\section*{Rotating silicon disc in glycerol--water with HF: where does the 6 go?}

\subsection*{Question}

A silicon disc is electropolished at a fixed potential in a viscous glycerol--water electrolyte that contains HF. I treat it as a model cell. The bulk HF concentration is $c=500\ \mathrm{mol\,m^{-3}}$, the kinematic viscosity is an assumed $\nu=10\ \mathrm{mm^2\,s^{-1}}$, and the made-up readings are
\begin{center}
\begin{tabular}{lccc}
$\omega$ / $\mathrm{rad\,s^{-1}}$ & 40 & 90 & 160 \\
$j$ / $\mathrm{A\,m^{-2}}$ & 200 & 257 & 300
\end{tabular}
\end{center}
Four charges pass per dissolved Si atom, so I put $4F$ into the Levich formula. From the slope of $1/j$ against $\omega^{-1/2}$ I then get an HF diffusion coefficient of $14.0\ \mathrm{\mu m^2\,s^{-1}}$. Is $4F$ the right factor? What does the intercept mean? And what happens to the current if I add more glycerol?

\subsection*{Answer}

The factor is $4F/6$, because the Levich formula counts arriving HF and each Si atom takes six of them. The law you need is
\begin{equation}
\frac1j=\frac1{j_k}+\frac1{j_L},\qquad
j_L=\frac46\,F\,\beta\,D^{2/3}\nu^{-1/6}\omega^{1/2}c,\qquad \beta\approx 0.62.
\label{eq:goal}
\end{equation}
The problems below build it piece by piece and then apply it to your cell.

\textbf{Premises and conventions.} Anodic current density $j$ is positive, $F$ is the Faraday constant, and $\omega$ is in radians per second. The flow is the steady laminar flow of a Newtonian liquid with constant properties above an infinite, flat rotating disc. HF is a dilute neutral solute that is neither made nor consumed within the liquid, and $c$ is its bulk concentration. The recession of the silicon surface is left out, so the liquid velocity normal to the disc vanishes there. The amount of any surface oxide is constant in time. The potential across the interface is the same at every speed.

\subsubsection*{Problem 1: from fluoride to current}

\emph{HF reaches the disc at a molar flux $N$ and is consumed there. What current density flows? Express it through the HF concentration $c_s$ at the surface if the consumption is first order.}

\textbf{Solution.} The overall reaction is
\begin{equation}
\mathrm{Si}+6\,\mathrm{HF}\;\longrightarrow\;\mathrm{SiF_6^{2-}}+6\,\mathrm{H^+}+4\,e^- .
\end{equation}
Atoms balance, and the charge on the right is $-2+6-4=0$. A flux $N$ of HF dissolves $N/6$ moles of Si per area and time, and each mole of Si delivers the charge $4F$. Hence
\begin{equation}
j=\frac46\,F\,N .
\label{eq:charge}
\end{equation}
First-order kinetics means $N=k\,c_s$. Here $k$ is a velocity that counts consumed HF, and it is constant at fixed potential. Therefore
\begin{equation}
j=\frac46\,F\,k\,c_s=j_k\,\frac{c_s}{c},\qquad j_k=\frac46\,F\,k\,c .
\label{eq:kin}
\end{equation}
The kinetic current density $j_k$ is the current that would flow if the surface saw the bulk concentration.

\subsubsection*{Problem 2: the flow towards the disc}

\emph{Find the velocity normal to the disc, close to its surface, to the first two orders in the distance $z$.}

\textbf{Solution.} K\'arm\'an's similarity form uses the scaled distance $\zeta=z\sqrt{\omega/\nu}$ and
\begin{equation}
v_r=r\omega f(\zeta),\qquad v_\varphi=r\omega g(\zeta),\qquad v_z=\sqrt{\nu\omega}\,h(\zeta).
\end{equation}
Continuity and the radial and azimuthal Navier--Stokes equations become
\begin{equation}
h'=-2f,\qquad f''=f^2-g^2+hf',\qquad g''=2fg+hg',
\label{eq:karman}
\end{equation}
with $f=h=0$ and $g=1$ at $\zeta=0$, and $f,g\to0$ far away. The numerical solution of this boundary-value problem has the initial slope $f'(0)=a=0.510233$.

At the surface the second equation gives $f''(0)=-1$, so $f=a\zeta-\zeta^2/2+\dots$ Integrating $h'=-2f$ from the disc outwards gives
\begin{equation}
h=-a\zeta^2+\frac{\zeta^3}{3}+\dots
\label{eq:h}
\end{equation}
To leading order the liquid approaches the disc with
\begin{equation}
v_z=-a\,\omega^{3/2}\nu^{-1/2}z^2 .
\label{eq:vz}
\end{equation}
This velocity does not depend on $r$. A concentration that depends on $z$ alone is therefore consistent with the flow, and every point of the disc receives the same flux.

\subsubsection*{Problem 3: the flux of HF}

\emph{Solve for the steady concentration $C(z)$ with $C(0)=c_s$ and $C(\infty)=c$, using the leading-order velocity. Find $N$ and the number $\beta$.}

\textbf{Solution.} A neutral solute moves by diffusion and convection, so in the steady state
\begin{equation}
D\,C''=v_z\,C' .
\end{equation}
This is a first-order equation for $C'$. With \eqref{eq:vz} its solution is
\begin{equation}
C'(z)=C'(0)\,e^{-z^3/\ell^3},\qquad \ell^3=\frac{3D\,\nu^{1/2}}{a\,\omega^{3/2}} .
\end{equation}
Integrate from the disc into the bulk. The substitution $t=z^3/\ell^3$ turns the integral into a gamma function:
\begin{equation}
c-c_s=C'(0)\int_0^\infty e^{-z^3/\ell^3}\,dz=C'(0)\,\ell\,\Gamma(4/3).
\end{equation}
There is no convection through the surface itself, so the flux onto the disc is $N=D\,C'(0)$. Thus
\begin{equation}
N=\frac{D\,(c-c_s)}{\delta},\qquad
\delta=\ell\,\Gamma(4/3)=\frac1\beta\,D^{1/3}\nu^{1/6}\omega^{-1/2},
\label{eq:flux}
\end{equation}
\begin{equation}
\beta=\frac{(a/3)^{1/3}}{\Gamma(4/3)}=0.6205.
\end{equation}
The length $\delta$ is the thickness of a stagnant layer that would pass the same flux. If the speed is given as $n$ revolutions per minute, then $\omega=2\pi n/60$, and the prefactor of $n^{1/2}$ is $\beta\sqrt{2\pi/60}=0.201$ with $D$ and $\nu$ in units based on seconds.

\subsubsection*{Problem 4: reciprocals add}

\emph{Eliminate the unknown surface concentration and obtain the law \eqref{eq:goal}.}

\textbf{Solution.} Put the flux \eqref{eq:flux} into \eqref{eq:charge}:
\begin{equation}
j=j_L\left(1-\frac{c_s}{c}\right),\qquad
j_L=\frac46\,F\,\frac{D\,c}{\delta}=\frac46\,F\,\beta\,D^{2/3}\nu^{-1/6}\omega^{1/2}c .
\label{eq:jl}
\end{equation}
The limiting current density $j_L$ belongs to $c_s=0$. The kinetic relation \eqref{eq:kin} says $c_s/c=j/j_k$. Inserting it gives $j=j_L(1-j/j_k)$, and division by $j\,j_L$ yields
\begin{equation}
\frac1j=\frac1{j_k}+\frac1{j_L}.
\label{eq:kl}
\end{equation}
This is the Kouteck\'y--Levich law. Since $j_L\propto\omega^{1/2}$, a plot of $1/j$ against $\omega^{-1/2}$ is a straight line. Its intercept is $1/j_k$ and its slope is $\omega^{1/2}/j_L$. The surface concentration follows as
\begin{equation}
\frac{c_s}{c}=\frac{j}{j_k}=\frac{j_L}{j_k+j_L}.
\label{eq:cs}
\end{equation}

\subsubsection*{Problem 5: what a viscous liquid does to $\beta$}

\emph{Problem 3 kept one term of the velocity. Use the second term of \eqref{eq:h} to find the first correction to $\delta$ for a large Schmidt number $\mathrm{Sc}=\nu/D$.}

\textbf{Solution.} In the scaled distance the transport equation reads $C''=\mathrm{Sc}\,h\,C'$, where primes now mean derivatives with respect to $\zeta$. Hence
\begin{equation}
C'\propto\exp\left[-\mathrm{Sc}\left(\frac{a\zeta^3}{3}-\frac{\zeta^4}{12}+\dots\right)\right].
\end{equation}
Set $\zeta=su$ with $s=(3/(a\,\mathrm{Sc}))^{1/3}$. Then $\mathrm{Sc}\,s^3=3/a$, and the exponent becomes $-u^3+su^4/(4a)$ plus terms of order $s^2$. To first order in $s$,
\begin{equation}
\delta\sqrt{\frac{\omega}{\nu}}=s\int_0^\infty e^{-u^3}\left(1+\frac{s\,u^4}{4a}\right)du
=s\left[\Gamma(4/3)+\frac{s\,\Gamma(5/3)}{12a}\right].
\end{equation}
The first term is the result of Problem 3. The second one thickens the layer by the factor $1+\varepsilon$, where
\begin{equation}
\varepsilon=\frac{\Gamma(5/3)}{12\,a\,\Gamma(4/3)}\left(\frac3a\right)^{1/3}\mathrm{Sc}^{-1/3}
=0.298\;\mathrm{Sc}^{-1/3}.
\label{eq:eps}
\end{equation}
Two consequences matter for your plot. A larger $\nu$ and a smaller $D$ both reduce $\varepsilon$. And $\varepsilon$ does not contain $\omega$, so the corrected line is still straight and keeps its intercept.

\subsubsection*{Problem 6: reading your data}

\emph{Find $j_k$, $k$ and $D$ from the readings at the lowest and the highest speed. Check the middle reading and the size of $\varepsilon$.}

\textbf{Solution.} Call the three speeds $\omega_1,\omega_2,\omega_3$ and the currents $j_1,j_2,j_3$. Because $\omega_3=4\omega_1$, the limiting current doubles between the outer readings:
\begin{equation}
\frac1{j_1}=\frac1{j_k}+\frac1{j_{L1}},\qquad
\frac1{j_3}=\frac1{j_k}+\frac1{2j_{L1}} .
\end{equation}
Twice the second equation minus the first isolates the intercept, and the difference of the two isolates the slope:
\begin{equation}
\frac1{j_k}=\frac2{j_3}-\frac1{j_1},\qquad
\frac1{j_{L1}}=2\left(\frac1{j_1}-\frac1{j_3}\right).
\label{eq:two}
\end{equation}
The readings give $j_k=600\ \mathrm{A\,m^{-2}}$ and $j_{L1}=300\ \mathrm{A\,m^{-2}}$. From \eqref{eq:kin},
\begin{equation}
k=\frac{6\,j_k}{4Fc}=18.7\ \mathrm{\mu m\,s^{-1}} .
\end{equation}
Solving \eqref{eq:jl} for the diffusion coefficient gives
\begin{equation}
D=\left(\frac{6\,j_{L1}\,\nu^{1/6}}{4F\beta\,c\,\omega_1^{1/2}}\right)^{3/2}
=206\ \mathrm{\mu m^2\,s^{-1}} .
\label{eq:D}
\end{equation}
With $4F$ in place of $4F/6$, the bracket shrinks by a factor 6 and $D$ by $6^{3/2}=14.7$. That is how your value came out too small.

The law now fixes the whole table:
\begin{center}
\begin{tabular}{lccc}
$\omega$ / $\mathrm{rad\,s^{-1}}$ & 40 & 90 & 160 \\
$j_L$ / $\mathrm{A\,m^{-2}}$ & 300 & 450 & 600 \\
$j$ from \eqref{eq:kl} / $\mathrm{A\,m^{-2}}$ & 200 & 257 & 300 \\
$c_s/c$ & 0.333 & 0.429 & 0.500
\end{tabular}
\end{center}
The outer currents were used to fix the line, so the middle one is the test. It differs from your reading by 0.06 per cent.

All three readings fall on a straight line that runs parallel to the transport line $1/j_L$ and lies above it by the intercept $1/j_k$. The reciprocal current densities are plotted against $(\omega_1/\omega)^{1/2}$, so infinite speed is at the left edge, with $c=500\ \mathrm{mol\,m^{-3}}$ and $\nu=10\ \mathrm{mm^2\,s^{-1}}$ held fixed.

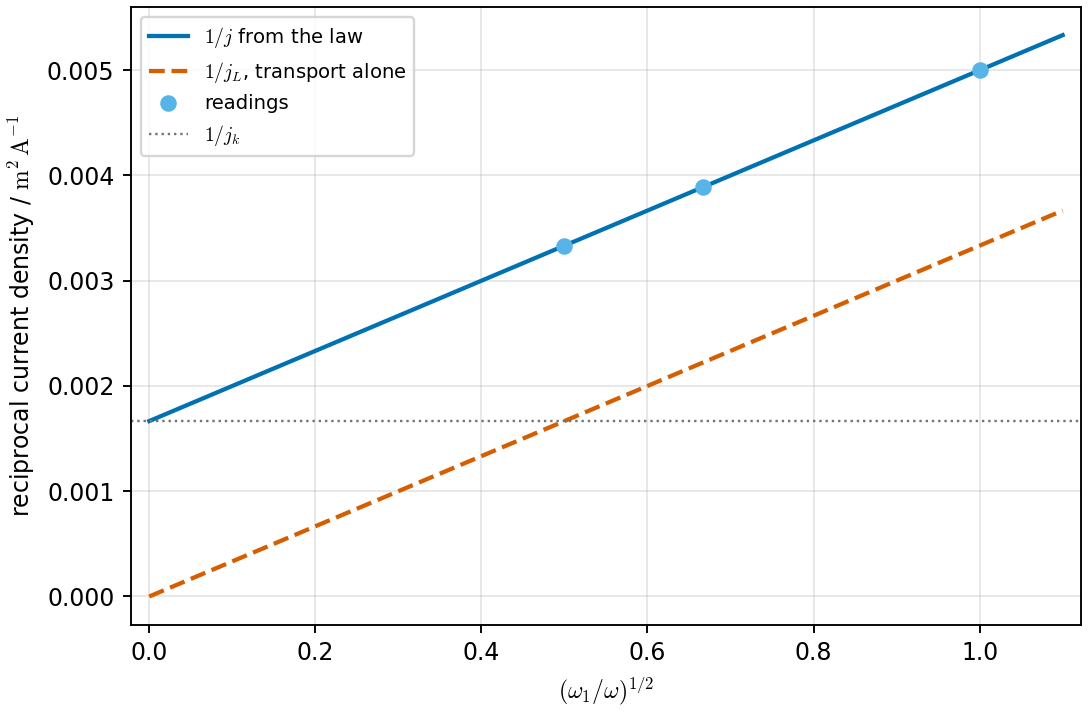

At the lowest speed the layer is $\delta=22.1\ \mathrm{\mu m}$ thick. The Schmidt number has the cube root $\mathrm{Sc}^{1/3}=36.5$, so $\varepsilon=0.82$ per cent. The correction divides $j_L$ by $1+\varepsilon$, and the same slope then requires a $D$ that is larger by the factor $1+3\varepsilon/2$ to first order. This changes $D$ to $209\ \mathrm{\mu m^2\,s^{-1}}$ and leaves $j_k$ as it is.

Errors in the readings carry over to the intercept. Differentiating \eqref{eq:two} gives
\begin{equation}
\frac{dj_k}{j_k}=\frac{2j_k}{j_3}\,\frac{dj_3}{j_3}-\frac{j_k}{j_1}\,\frac{dj_1}{j_1},
\end{equation}
with the coefficients $2j_k/j_3=4$ and $j_k/j_1=3$ here. Small relative errors of opposite sign in the two readings therefore add up in $j_k$ with these weights.

\subsubsection*{Problem 7: adding glycerol}

\emph{A second model mixture has the assumed viscosity $\nu'=20\ \mathrm{mm^2\,s^{-1}}$. Assume that the product $D\nu$ is the same in both mixtures and that $k$ and $c$ do not change. What current flows at $\omega_1$, and which speed restores the old current?}

\textbf{Solution.} With $D\propto\nu^{-1}$ the limiting current density \eqref{eq:jl} scales as
\begin{equation}
j_L\propto D^{2/3}\nu^{-1/6}\omega^{1/2}\propto\nu^{-5/6}\omega^{1/2}.
\label{eq:scale}
\end{equation}
The explicit $\nu^{-1/6}$ carries one fifth of this exponent, and the slower diffusion carries the other four fifths. For small changes at fixed speed, \eqref{eq:kl} gives
\begin{equation}
\frac{d\ln j}{d\ln\nu}=-\frac56\,\frac{j}{j_L},
\end{equation}
so the current responds to viscosity in proportion to the share $j/j_L$ that transport has in the total resistance $1/j$.

For the finite step, \eqref{eq:scale} lowers the limiting current density at $\omega_1$ from $300$ to
\begin{equation}
j_L'=j_{L1}\left(\frac{\nu'}{\nu}\right)^{-5/6}=168\ \mathrm{A\,m^{-2}} ,
\end{equation}
while $j_k$ stays at $600\ \mathrm{A\,m^{-2}}$. The law then gives
\begin{equation}
j'=\left(\frac1{j_k}+\frac1{j_L'}\right)^{-1}=131\ \mathrm{A\,m^{-2}}
\end{equation}
in place of $200\ \mathrm{A\,m^{-2}}$. To restore the old current, $j_L$ must return to its old value, so $\omega^{1/2}$ has to grow as $\nu^{5/6}$:
\begin{equation}
\omega'=\omega_1\left(\frac{\nu'}{\nu}\right)^{5/3}=127\ \mathrm{rad\,s^{-1}} .
\end{equation}
In this model, doubling the viscosity thus calls for a speed $2^{5/3}=3.17$ times as high.